# Why an illuminated silicon front does not stay flat

**Student:** Backside-illuminated n-silicon gets its holes from far behind the etch front, evenly across the wafer. Even supply should give even etching. Where would an instability come from?

**Lecturer:** From the shape of the front. A spot that has etched ahead reaches into silicon richer in holes and collects more of them. The claim is that a ripple of wavenumber $k$ grows as $e^{\sigma t}$ with

$$\sigma=\frac{v k}{1+Dk/s}.$$

Here $v$ is the mean speed of the front, $D$ the hole diffusion coefficient and $s$ the surface transfer velocity, defined by hole flux $=s\times$ hole density at the front.

**Student:** Conventions first, or I'll lose the sign.

**Lecturer:** Let $z$ point into the silicon, with the mean front at $z=0$ in a frame that moves with it. Silicon fills $z>h(x,t)$, so positive $h$ is a spot etched deeper than average. The unit normal $\mathbf n$ points into the silicon. With hole density $p$, the hole flux towards the electrolyte is $j=D\,\partial_n p$. The premises are:

1. No holes recombine or are generated between the back plane and the front, and they move there by diffusion alone.
2. The density adjusts at once to the slowly moving front, so $\nabla^2p=0$.
3. At the front $D\,\partial_n p=s\,p$, with the same $s$ everywhere.
4. Each hole that crosses removes a fixed volume $\Omega$ of silicon, so the normal speed is $\Omega j$.
5. The slope of the ripple is small, and the silicon is thick: $kL\gg1$ for thickness $L$.

The flat front has a uniform flux $j_0$, and its speed and density are

$$v=\Omega j_0,\qquad p_0(z)=\frac{j_0}{s}+\frac{j_0}{D}z.$$

**Student:** Premise 2 looks convenient. The front moves, so why no time derivative?

**Lecturer:** In the moving frame the full equation is $\partial_t p=D\nabla^2p+v\,\partial_z p$. For a ripple, diffusion contributes terms of size $Dk^2p$, the motion $vkp$, and the growth $\sigma p$. The formula we are about to derive has $\sigma\le vk$, so both neglected terms are smaller than diffusion by a factor of order $v/(Dk)$. For the mean profile the corresponding ratio is $vL/D$. The front also sweeps up holes at a rate $vp$, to be compared with $sp$, which gives the ratio $v/s$. Premise 2 therefore stands for three conditions: $v\ll Dk$, $v\ll D/L$ and $v\ll s$.

## First derivation: solve for the disturbed hole density

**Lecturer:** Take $h=\varepsilon\cos kx$ at one instant. Add to $p_0$ a correction that obeys Laplace's equation:

$$p=p_0(z)+\varepsilon A\,e^{-kz}\cos kx.$$

**Student:** $e^{+kz}\cos kx$ obeys Laplace's equation too.

**Lecturer:** It grows into the silicon. In a thick region with uniform supply at the back, the ripple's effect must stay bounded with depth, so that solution drops out.

Now impose the surface condition at $z=h$, to first order in $\varepsilon$. The tilt of the normal changes the flux per unit length along $x$ through the combination $\partial_zp-h_x\,\partial_xp$. Both $h_x$ and $\partial_xp$ are of first order, so their product is of second order. The factor $\sqrt{1+h_x^2}$ also differs from 1 at second order. What remains is

$$D\left(\frac{j_0}{D}-\varepsilon kA\cos kx\right)
=s\left(\frac{j_0}{s}+\frac{j_0}{D}\varepsilon\cos kx+\varepsilon A\cos kx\right).$$

The terms without $\varepsilon$ cancel. The terms in $\varepsilon\cos kx$ give

$$-DkA=s\left(\frac{j_0}{D}+A\right),\qquad
A=-\frac{j_0}{D}\,\frac{s}{s+Dk}.$$

**Student:** $A$ is negative. You add a negative correction to the hole density and claim that more holes arrive?

**Lecturer:** The flux depends on the gradient. The correction decays with depth, so its derivative is $-kA$, which is positive at a deep spot. The extra flux is

$$\delta j=-DkA\,\varepsilon\cos kx
=j_0\,\frac{k}{1+Dk/s}\,\varepsilon\cos kx.$$

The front's position obeys $v+\partial_t h=\Omega j\sqrt{1+h_x^2}$. Its first-order part is $\partial_t h=\Omega\,\delta j$. With $\Omega j_0=v$,

$$\partial_t h=\frac{vk}{1+Dk/s}\,h=\sigma h.$$

The sign is positive: deep spots deepen relative to the mean.

**Student:** I can see the algebra saturate at large $k$, but not the physics.

**Lecturer:** Look at the change in density at the displaced surface. It has two parts, the background gradient and the correction:

$$\delta p_{\rm surface}=\left(\frac{j_0}{D}+A\right)h
=\frac{j_0}{D}\,\frac{Dk}{s+Dk}\,h.$$

For $Dk\ll s$ this tends to zero. The surface density hardly changes, and diffusion sets how much extra flux arrives. For $Dk\gg s$ it tends to $(j_0/D)h$, the excess over its value at $z=0$ that the flat profile already had at that depth. The surface then passes the extra flux $s(j_0/D)h$, whatever the wavelength. Multiply by $\Omega$ and you get the plateau:

$$\sigma\to vk\quad(Dk\ll s),\qquad
\sigma\to\frac{vs}{D}\quad(Dk\gg s).$$

**Student:** And if I don't grant you a thick wafer?

**Lecturer:** Then specify the back. Suppose it injects a fixed uniform flux, so the correction has zero slope at $z=L$. Its depth dependence becomes $\cosh k(L-z)$. At the front, minus its derivative divided by its value is

$$\kappa=k\tanh kL.$$

The surface algebra is the same with $k$ replaced by $\kappa$:

$$\sigma_L=\frac{v\kappa}{1+D\kappa/s}.$$

For $kL\gg1$ we recover the first formula. For $kL\ll1$, with $Dk^2L\ll s$ as well, $\sigma_L\to vLk^2$. The linear law therefore belongs to the window $1/L\ll k\ll s/D$.

## Second derivation: weigh the flux without solving for the density

**Student:** That all hangs on guessing the form of the correction. Can you get the same answer without it?

**Lecturer:** Yes, with Green's second identity. Choose a test function that we know completely,

$$\varphi(x,z)=e^{-kz}\cos kx,\qquad \nabla^2\varphi=0.$$

Both $p$ and $\varphi$ satisfy Laplace's equation in the silicon. Over one period in $x$ the side boundaries cancel. Per unit length along the ripple's crests,

$$\int_{\rm front}\left(\varphi\,\partial_np-p\,\partial_n\varphi\right)dS
=\int_{\rm back}\left(\varphi\,\partial_zp-p\,\partial_z\varphi\right)dx.$$

**Student:** The density at the back is large. Why may you drop the right side?

**Lecturer:** Its large part is uniform in $x$, and multiplied by $\cos kx$ it integrates to zero. The uniform supplied flux drops out in the same way. Let the remaining ripple in the density at the back have amplitude $P_L$. Its contribution is $\pi e^{-kL}P_L$. With $P_L$ bounded, this vanishes for a thick region.

At the front, use the surface condition to eliminate the density: $\partial_np=j/D$ and $p=j/s$. The identity becomes a statement about the flux alone:

$$\int_{\rm front}j\left(\frac{\varphi}{D}-\frac{1}{s}\,\partial_n\varphi\right)dS=0.$$

**Student:** But $j$ is what you don't know.

**Lecturer:** We know its form to first order. The flat state is unchanged by shifts and reflections along $x$, so its linear response to $\varepsilon\cos kx$ is a multiple of $\cos kx$:

$$j=j_0+\varepsilon j_1\cos kx.$$

One number, $j_1$, is missing, and one integral will fix it. Take the two terms separately, over a period $2\pi/k$.

**The term with $1/D$.** On the front, $\varphi=(1-k\varepsilon\cos kx)\cos kx$ to first order, and $dS=dx$ to the same order. The integral of $\cos^2kx$ over a period is $\pi/k$, so

$$\frac1D\int j\varphi\,dS=\frac{\pi\varepsilon}{kD}\,(j_1-kj_0).$$

**The term with $1/s$.** Here the tilt matters, because $\partial_x\varphi$ does not vanish on the flat front:

$$\partial_n\varphi\,dS=(\partial_z\varphi-h_x\,\partial_x\varphi)\,dx.$$

With $h_x=-\varepsilon k\sin kx$ and $\partial_x\varphi=-k\sin kx$ to leading order, this is

$$\partial_n\varphi\,dS=
\left(-k\cos kx+\varepsilon k^2\cos^2kx-\varepsilon k^2\sin^2kx\right)dx.$$

Multiplied by the uniform flux $j_0$, the two terms in $\varepsilon$ cancel over a period. Multiplied by $\varepsilon j_1\cos kx$, the first term survives:

$$-\frac1s\int j\,\partial_n\varphi\,dS=\frac{\pi\varepsilon}{k}\,\frac{kj_1}{s}.$$

**Student:** In the first derivation you threw the tilt away. Now you need it?

**Lecturer:** There it multiplied $\partial_xp$, which is zero for the flat front. Here it multiplies $\partial_x\varphi$, which is not. Drop it here and the cancellation fails.

Add the two terms and set the sum to zero:

$$\frac{j_1-kj_0}{D}+\frac{kj_1}{s}=0
\quad\Longrightarrow\quad
j_1=\frac{kj_0}{1+Dk/s}.$$

The removal law gives $\sigma=\Omega j_1$, and $\Omega j_0=v$. Hence

$$\sigma=\frac{vk}{1+Dk/s}.$$

## Very fast surface transfer

**Student:** My surface is very fast. I let $s\to\infty$ and the saturation disappears. Is it real or not?

**Lecturer:** It depends on which quantity you hold fixed. At fixed $k$, letting $s\to\infty$ gives $\sigma\to vk$. At fixed $s$, letting $k\to\infty$ gives $vs/D$. A faster surface moves the crossover $k=s/D$ to shorter ripples and raises the plateau. "Very fast" therefore has to mean $s\gg Dk$ for the ripple you are looking at.

Invert the growth law and the two resistances separate:

$$\frac{v}{\sigma}=\frac1k+\frac Ds.$$

The left side is the depth of silicon etched while the ripple grows by a factor $e$. Diffusion contributes $1/k$ and surface transfer contributes $D/s$.

**Student:** Put numbers in.

**Lecturer:** Take a model n-silicon wafer of thickness 0.5 mm, etched at 20 nm/s. I assume $D=$ 12 cm²/s and $s=$ 10⁵ cm/s. Then $D/s=$ 1.20 µm, and the plateau is $vs/D=$ 0.0167 s⁻¹.

| Ripple wavelength (µm) | $Dk/s$ | $\sigma$ (s⁻¹) | $\sigma$ as a fraction of $vs/D$ | $v/\sigma$ (µm) |
|---|---|---|---|---|
| 100 | 0.0754 | 0.00117 | 0.0701 | 17.1 |
| 10 | 0.754 | 0.00716 | 0.430 | 2.79 |
| 3 | 2.51 | 0.0119 | 0.715 | 1.68 |

In the first row $Dk/s$ is below one tenth, so this ripple is in the fast-transfer regime. The linear law $vk$ exceeds the full $\sigma$ by the fraction $Dk/s$. In the last row surface transfer takes the larger share of $v/\sigma$.

The growth rates lie close together near the line $vk$ for long ripples, then fall away from it as $k$ rises, the slowest surface first; only that one comes close to its plateau in the range drawn. The curves give $\sigma$ against $k$ for the assumed $s$ and for values ten times smaller and ten times larger, with $v=$ 20 nm/s and $D=$ 12 cm²/s held fixed.

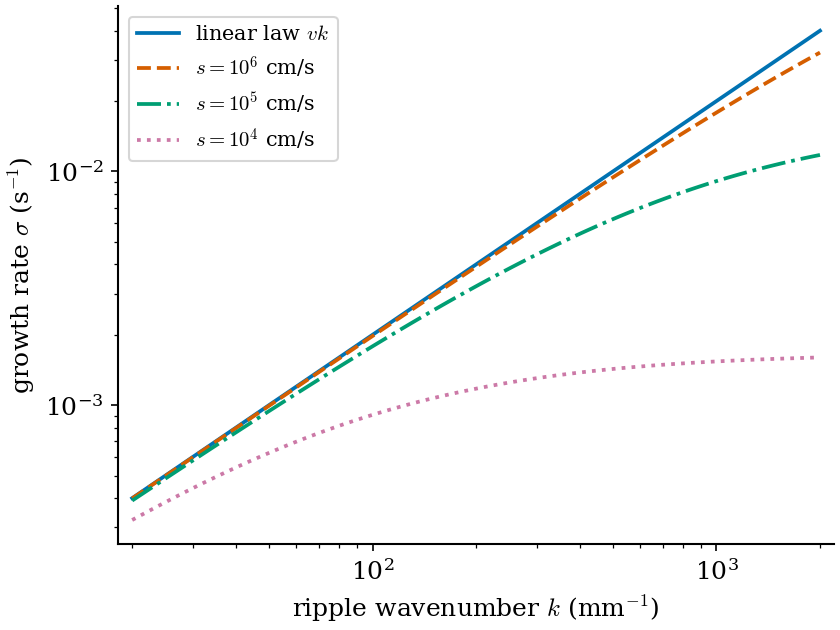

**Student:** And your "at once" premise?

**Lecturer:** For the longest ripple in the table, $v/(Dk)=$ 2.65 × 10⁻¹⁰. The other two ratios are $vL/D=$ 8.33 × 10⁻⁹ and $v/s=$ 2.00 × 10⁻¹¹. For the same ripple $kL=$ 31.4, so the thick-region premise holds as well.

**Student:** n-silicon under etching bias has a depletion layer. There is a field in it, and you said diffusion alone.

**Lecturer:** So place the model's front at the inner edge of that layer, and let $s$ describe transfer through the layer and across the surface together. This needs a layer of uniform thickness $W$ that follows the ripple, with $kW\ll1$. In the depletion approximation, with donor density $N$, band bending $\phi$ and elementary charge $e$,

$$W=\sqrt{\frac{2\epsilon_r\epsilon_0\phi}{eN}}.$$

The compiled static dielectric constant of silicon is $\epsilon_r=$ 11.7 at 300 K (Ioffe Institute). With an assumed $N=$ 10¹⁷ cm⁻³ and an assumed $\phi=$ 0.5 V, $W=$ 80.4 nm. For the shortest ripple in the table, $kW=$ 0.168.

**Student:** Then I can't follow the plateau to arbitrarily short ripples.

**Lecturer:** Not within these premises. The plateau needs $k\gg s/D$, and the lumped front needs $k\ll1/W$. Both can hold together if $W\ll D/s$. In this model $W$ is 0.0670 of $D/s$.

**Student:** Which wavelength wins?

**Lecturer:** Differentiate:

$$\frac{d\sigma}{dk}=\frac{v}{(1+Dk/s)^2}>0.$$

The growth rate rises steadily towards its plateau and has no maximum at finite $k$. Surface kinetics of this kind limits the growth rate. It neither stabilises short ripples nor selects a wavelength.

## What each route assumes

**Student:** Both routes gave the same formula. Does that prove the premises?

**Lecturer:** No. It checks the mathematics that follows from them. Both routes share these assumptions:

- diffusion without recombination, in the quasi-steady limit;
- a uniform, linear transfer law $j=sp$, independent of the front's slope and curvature;
- a fixed volume removed per hole;
- small slopes, so that first order in $\varepsilon$ suffices.

They differ in what else they ask for:

| | First route | Second route |
|---|---|---|
| Unknown | The disturbed density throughout the silicon | One flux coefficient at the front |
| Extra input | The density separates into a depth factor times $\cos kx$ | Shift and reflection symmetry fix the form of the flux |
| Use of thickness | Rejects the solution growing as $e^{kz}$ | Removes the integral over the back plane |
| Role of tilt | Enters the surface condition at second order | Enters at first order and cancels a term |

**Student:** So if $s$ varied with crystal orientation, would both change?

**Lecturer:** Both would if $s$ changed at first order in the ripple's slope or curvature, because each route uses $j=sp$ at the front to that order. With uniform $s$, both lead to $v/\sigma=1/k+D/s$.